## Error propagation through double dilution

A double-dilution line delivers a small dopant flow in two steps. A source gas with silane mole fraction $x_s$ is first mixed with a diluent free of silane. A metered part of the mixture is then injected into the carrier stream of the reactor, and the rest is vented. Three flow controllers act on the delivery: the source flow $F_s$, the dilution flow $F_d$ and the injected flow $F_i$. The task is to find how their errors combine in the delivered silane.

### Premises and conventions

1. All flows are standard volumetric flows, referred to one temperature $T_0$ and one pressure $p_0$. The gases are ideal, so a flow $F$ carries $p_0F/(RT_0)$ moles per unit time.
2. The mixing volume is in a steady state and well mixed. Silane neither reacts nor adsorbs in the line.
3. The injected flow is metered independently of the other two. The vent takes up the difference $F_v=F_s+F_d-F_i$, which is positive.
4. The source fraction $x_s$ is fixed.
5. The actual flow through controller $k$ is
$$F_k=\bar F_k(1+\varepsilon_k),\qquad k=s,d,i,$$
where $\bar F_k$ is the set point. The relative error $\varepsilon_k$ is constant during a growth run and varies between runs.
6. The three errors are independent, have mean zero and standard deviations $s_s$, $s_d$, $s_i$, and are bounded by $|\varepsilon_k|\le\delta_k<1$. At least one standard deviation is nonzero.

The relative variance of the delivery means its variance over the runs, divided by the square of the delivery at the set points.

### The delivery law

Let $x_m$ be the silane mole fraction in the mixing volume. Because the volume is well mixed, the injected and vented streams both have this fraction. The steady-state balances of total gas and of silane are
$$F_s+F_d=F_i+F_v,\qquad x_sF_s=x_m(F_i+F_v).$$
Inserting the first balance into the second gives
$$x_m=x_s\frac{F_s}{F_s+F_d}.$$
The injected stream carries the fraction $x_m$ of its moles as silane. The molar silane flow into the reactor is therefore
$$\dot n=\frac{p_0}{RT_0}\,x_s\,\frac{F_sF_i}{F_s+F_d}.$$
The second dilution, in the carrier stream, adds no silane and removes none. It lowers the mole fraction in the reactor but leaves $\dot n$ unchanged, so the carrier flow does not enter the error of $\dot n$.

### Sensitivities to the three flows

The logarithm of the delivery law is
$$\ln\dot n=\text{const}+\ln F_s+\ln F_i-\ln(F_s+F_d).$$
Its derivatives with respect to the logarithms of the flows are the relative sensitivities. For the source flow,
$$\frac{\partial\ln\dot n}{\partial\ln F_s}=1-\frac{F_s}{F_s+F_d}=\frac{F_d}{F_s+F_d}.$$
The first term is the additional silane brought in by a larger source flow. The second is the larger total flow, which dilutes the silane. For the other two flows,
$$\frac{\partial\ln\dot n}{\partial\ln F_d}=-\frac{F_d}{F_s+F_d},\qquad
\frac{\partial\ln\dot n}{\partial\ln F_i}=1.$$

All three are expressed through the diluent share of the mixture at the set points,
$$w=\frac{\bar F_d}{\bar F_s+\bar F_d},\qquad 1-w=\frac{\bar F_s}{\bar F_s+\bar F_d}.$$
Source and dilution errors thus enter with equal weight and opposite sign, and the injection error enters with weight one.

### The delivery ratio for finite errors

The derivatives describe infinitesimal errors. To control the step to finite errors, form the ratio $r$ of the actual delivery to the delivery $\bar{\dot n}$ at the set points. The factors $p_0/(RT_0)$ and $x_s$ cancel:
$$r=\frac{\dot n}{\bar{\dot n}}
=(1+\varepsilon_i)\,\frac{(1+\varepsilon_s)(\bar F_s+\bar F_d)}{\bar F_s(1+\varepsilon_s)+\bar F_d(1+\varepsilon_d)}.$$
Dividing numerator and denominator by $\bar F_s+\bar F_d$ gives
$$r=(1+\varepsilon_i)\frac{1+\varepsilon_s}{D},\qquad D=1+(1-w)\varepsilon_s+w\varepsilon_d.$$
The numerator can be written with the help of $D$:
$$1+\varepsilon_s-D=\varepsilon_s-(1-w)\varepsilon_s-w\varepsilon_d=w(\varepsilon_s-\varepsilon_d).$$
Hence
$$r=(1+\varepsilon_i)\left[1+\frac{w(\varepsilon_s-\varepsilon_d)}{D}\right].$$

Now separate the part linear in the errors,
$$L=w(\varepsilon_s-\varepsilon_d)+\varepsilon_i,$$
and call the remainder $Q=r-1-L$. Multiplying out the bracket gives
$$Q=w(\varepsilon_s-\varepsilon_d)\left(\frac{1+\varepsilon_i}{D}-1\right)
=\frac{w(\varepsilon_s-\varepsilon_d)\,[\varepsilon_i-(1-w)\varepsilon_s-w\varepsilon_d]}{D}.$$
The second form follows by inserting $D$ into $1+\varepsilon_i-D$. No series has been truncated: $r=1+L+Q$ holds for all errors within the stated bounds. The linear part $L$ reproduces the three sensitivities, and the numerator of $Q$ is of second order in the errors.

### Variance of the linear part

Since each error has mean zero, $L$ has mean zero, and its variance is the mean of its square. Write $\langle\cdot\rangle$ for the mean over runs. Expanding the square gives
$$\begin{aligned}
\langle L^2\rangle={}&w^2\langle\varepsilon_s^2\rangle+w^2\langle\varepsilon_d^2\rangle+\langle\varepsilon_i^2\rangle\\
&-2w^2\langle\varepsilon_s\varepsilon_d\rangle+2w\langle\varepsilon_s\varepsilon_i\rangle-2w\langle\varepsilon_d\varepsilon_i\rangle.
\end{aligned}$$
For independent errors the mean of a product is the product of the means. The three mixed terms therefore vanish. With $\langle\varepsilon_k^2\rangle=s_k^2$, and with $\sigma^2$ denoting the variance of $L$,
$$\boxed{\;\sigma^2=\left(\frac{\bar F_d}{\bar F_s+\bar F_d}\right)^2\left(s_s^2+s_d^2\right)+s_i^2\;}$$
This is the relative variance of the delivered dopant to leading order in the errors. The opposite signs of the source and dilution sensitivities do not produce a cancellation here, because each sensitivity is squared.

### A bound on the neglected remainder

The bounded errors give three inequalities:
$$|\varepsilon_s-\varepsilon_d|\le\delta_s+\delta_d,$$
$$|\varepsilon_i-(1-w)\varepsilon_s-w\varepsilon_d|\le\delta_i+(1-w)\delta_s+w\delta_d,$$
$$D\ge1-(1-w)\delta_s-w\delta_d>0.$$
The last expression is positive because a weighted mean of $\delta_s$ and $\delta_d$ is below one. Together they give $|Q|\le B$ with
$$B=\frac{w(\delta_s+\delta_d)\,[\delta_i+(1-w)\delta_s+w\delta_d]}{1-(1-w)\delta_s-w\delta_d}.$$

Let $\sigma_r$ be the standard deviation of the full ratio $r$. Adding the constant 1 does not change a standard deviation, so $\sigma_r$ is the standard deviation of $L+Q$. Minkowski's inequality, applied to the deviations of $L$ and $Q$ from their means, states that the standard deviations of $L+Q$ and $L$ differ by at most that of $Q$. The standard deviation of $Q$ is at most $\sqrt{\langle Q^2\rangle}$, and this is at most $B$. Therefore
$$|\sigma_r-\sigma|\le B.$$

If all errors are scaled by a common factor $t$, then $\sigma$ is proportional to $t$, while $B$ falls as $t^2$ when $t\to0$. The ratio $B/\sigma$ then tends to zero, so $\sigma_r/\sigma$ tends to one. This establishes the boxed result as the leading term for small errors.

### Weak and strong dilution

Let $\rho=\bar F_d/\bar F_s$ be the dilution ratio of the first step. Then
$$w=\frac{\rho}{1+\rho},\qquad \frac{dw}{d\rho}=\frac{1}{(1+\rho)^2}>0.$$
The weight of the source-flow error grows steadily with dilution. Two limits follow.

**Weak dilution, $\rho\to0$.** Here $w/\rho\to1$, so the source and dilution errors contribute $\rho^2(s_s^2+s_d^2)$ to leading order in $\rho$. The source-flow error is suppressed. The mixture is then nearly undiluted source gas, whose silane fraction is set by $x_s$, and a change in $F_s$ hardly changes the composition. The relative variance tends to $s_i^2$.

**Strong dilution, $\rho\to\infty$.** Here $w\to1$, and the relative variance tends to $s_s^2+s_d^2+s_i^2$. The mixture fraction approaches $x_sF_s/F_d$, a quotient of two flows that passes on the relative errors of both in full.

For fixed relative errors the variance therefore obeys
$$s_i^2\le\sigma^2\le s_s^2+s_d^2+s_i^2.$$
Strong dilution does not amplify a relative flow error. It removes the suppression that weak dilution provides.

### What each premise contributes

**Independence of source and dilution errors.** Suppose that these two errors have correlation coefficient $\kappa$, while both remain independent of $\varepsilon_i$. The mixed term $\langle\varepsilon_s\varepsilon_d\rangle=\kappa s_ss_d$ then survives, and
$$\sigma^2=w^2\left(s_s^2+s_d^2-2\kappa s_ss_d\right)+s_i^2.$$
A positive correlation reduces the variance when $s_s$ and $s_d$ are nonzero. If both controllers have the same relative error in each run, $\varepsilon_s=\varepsilon_d$, then $Q=0$ and $r=1+\varepsilon_i$. A common scale error of the two flows leaves the mixture fraction unchanged.

**Independent metering of the injected flow.** Suppose instead that the vent is closed and the whole mixture enters the reactor. Then $F_i=F_s+F_d$, and the injection error is fixed by the other two:
$$\varepsilon_i=(1-w)\varepsilon_s+w\varepsilon_d.$$
The second factor in the numerator of $Q$ vanishes, and
$$L=w(\varepsilon_s-\varepsilon_d)+(1-w)\varepsilon_s+w\varepsilon_d=\varepsilon_s.$$
The relative variance is now $s_s^2$ at every dilution ratio. All silane that passes the source controller reaches the reactor, so the suppression at weak dilution depends on venting a mixture and metering the injected part.

**Fixed source fraction.** If $x_s$ has its own relative error $\varepsilon_x$, with mean zero, standard deviation $s_x$ and independence from the flow errors, the ratio becomes $(1+\varepsilon_x)(1+L+Q)$. Its linear part is $L+\varepsilon_x$, and the leading relative variance becomes $\sigma^2+s_x^2$. No choice of dilution ratio suppresses this term.

### From silane flow to silicon concentration

Let a fraction $\eta$ of the delivered silane molecules each leave one silicon atom in a layer of area $A$ that grows at the rate $G$. In unit time the layer gains $\eta N_A\dot n$ silicon atoms and the volume $GA$. The silicon concentration is
$$N_{\mathrm{Si}}=\frac{\eta N_A\dot n}{GA}.$$
With $\eta$, $G$ and $A$ fixed, $N_{\mathrm{Si}}$ is proportional to $\dot n$ and has the same relative variance.

### Numerical illustration: silane for lightly doped GaN

Consider a model line in which silane source gas is diluted 100 to 1, meaning 100 parts of diluent to one part of source gas. Lightly doped here means a silicon concentration below 1.0 × 10¹⁷ cm$^{-3}$. Standard flows refer to 273.15 K and 101325 Pa.

The source gas has an assumed silane fraction of 10 ppm by mole. The assumed source and injection set points are 0.1 and 0.2 standard cm$^3$/s, so the dilution flow is 10 standard cm$^3$/s. The delivery law gives
$$\bar{\dot n}=\frac{p_0}{RT_0}\,x_s\,\frac{\bar F_s\bar F_i}{\bar F_s+\bar F_d},$$
which is 8.83 × 10⁻¹³ mol/s. For a GaN layer with an assumed area of 20 cm$^2$, an assumed growth rate of 0.5 nm/s and an assumed incorporated fraction $\eta$ of 0.02, the silicon concentration is 1.06 × 10¹⁶ cm$^{-3}$. It meets the stated criterion for light doping.

The flow errors are assumed to be uniformly distributed between $-\delta_k$ and $\delta_k$. The assumed limits are 2.0 % for the source, 1.0 % for the dilution and 1.5 % for the injection flow. For a uniform distribution,
$$s_k^2=\frac{1}{2\delta_k}\int_{-\delta_k}^{\delta_k}\varepsilon^2\,d\varepsilon=\frac{\delta_k^2}{3}.$$
The standard deviations are therefore 1.15 %, 0.577 % and 0.866 %.

The table compares this line with a model line of equal source and dilution flows and the same relative errors. To deliver the same silane at the same injected flow, the second line needs a source gas with 0.198 ppm of silane.

| Quantity | Dilution 100 to 1 | Dilution 1 to 1 |
|---|---:|---:|
| Weight $w$ | 0.990 | 0.500 |
| Source contribution $ws_s$ (%) | 1.14 | 0.577 |
| Dilution contribution $ws_d$ (%) | 0.572 | 0.289 |
| Injection contribution $s_i$ (%) | 0.866 | 0.866 |
| Total $\sigma$ (%) | 1.54 | 1.08 |

The contributions add in squares. At 100 to 1 the source-flow error passes with the weight 0.990, close to its upper limit of one. The resulting standard deviation of the silicon concentration is 1.64 × 10¹⁴ cm$^{-3}$.

Integrating the full ratio $r$ over the three uniform distributions gives a relative standard deviation of 1.544 %, compared with 1.544 % from the boxed formula. Their difference lies within the bound $B$ of 0.0753 percentage points. In this model, weaker dilution of a leaner source gas lowers the relative standard deviation from 1.54 % to 1.08 % at the same silane delivery.

The relative standard deviation $\sigma$ from the boxed formula is plotted against the dilution ratio $\rho$, together with its three contributions, for error limits fixed at 2.0 % (source), 1.0 % (dilution) and 1.5 % (injection). At weak dilution the total is set by the injection error alone; it rises as the source and dilution contributions grow, and levels off at strong dilution. The line diluted 100 to 1 already lies close to this upper plateau, whereas the line diluted 1 to 1 lies on the rise.

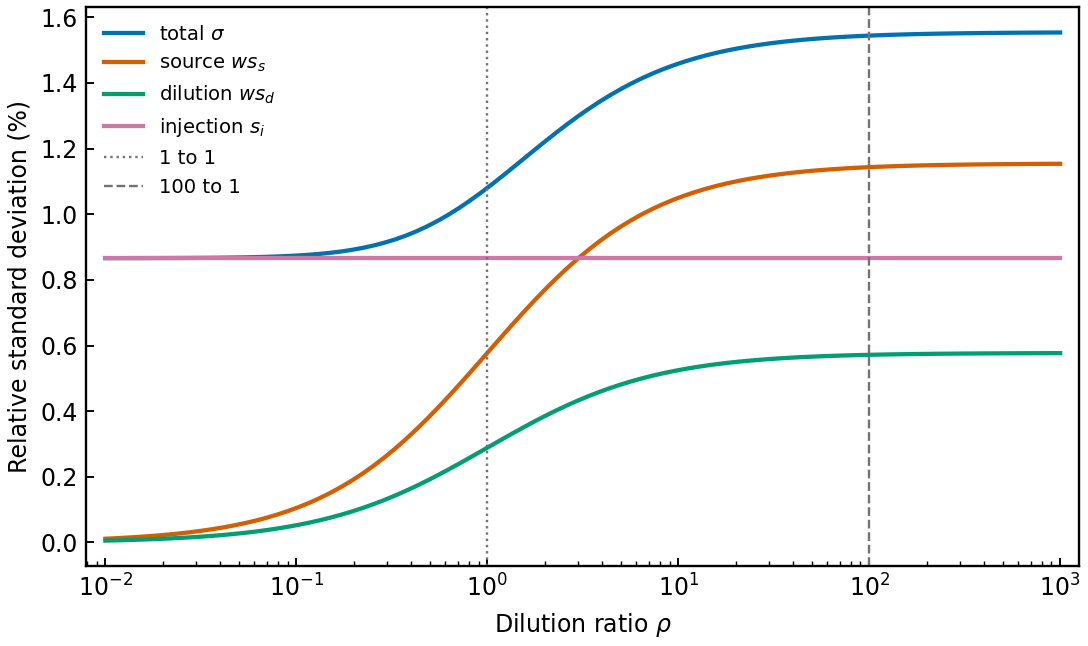

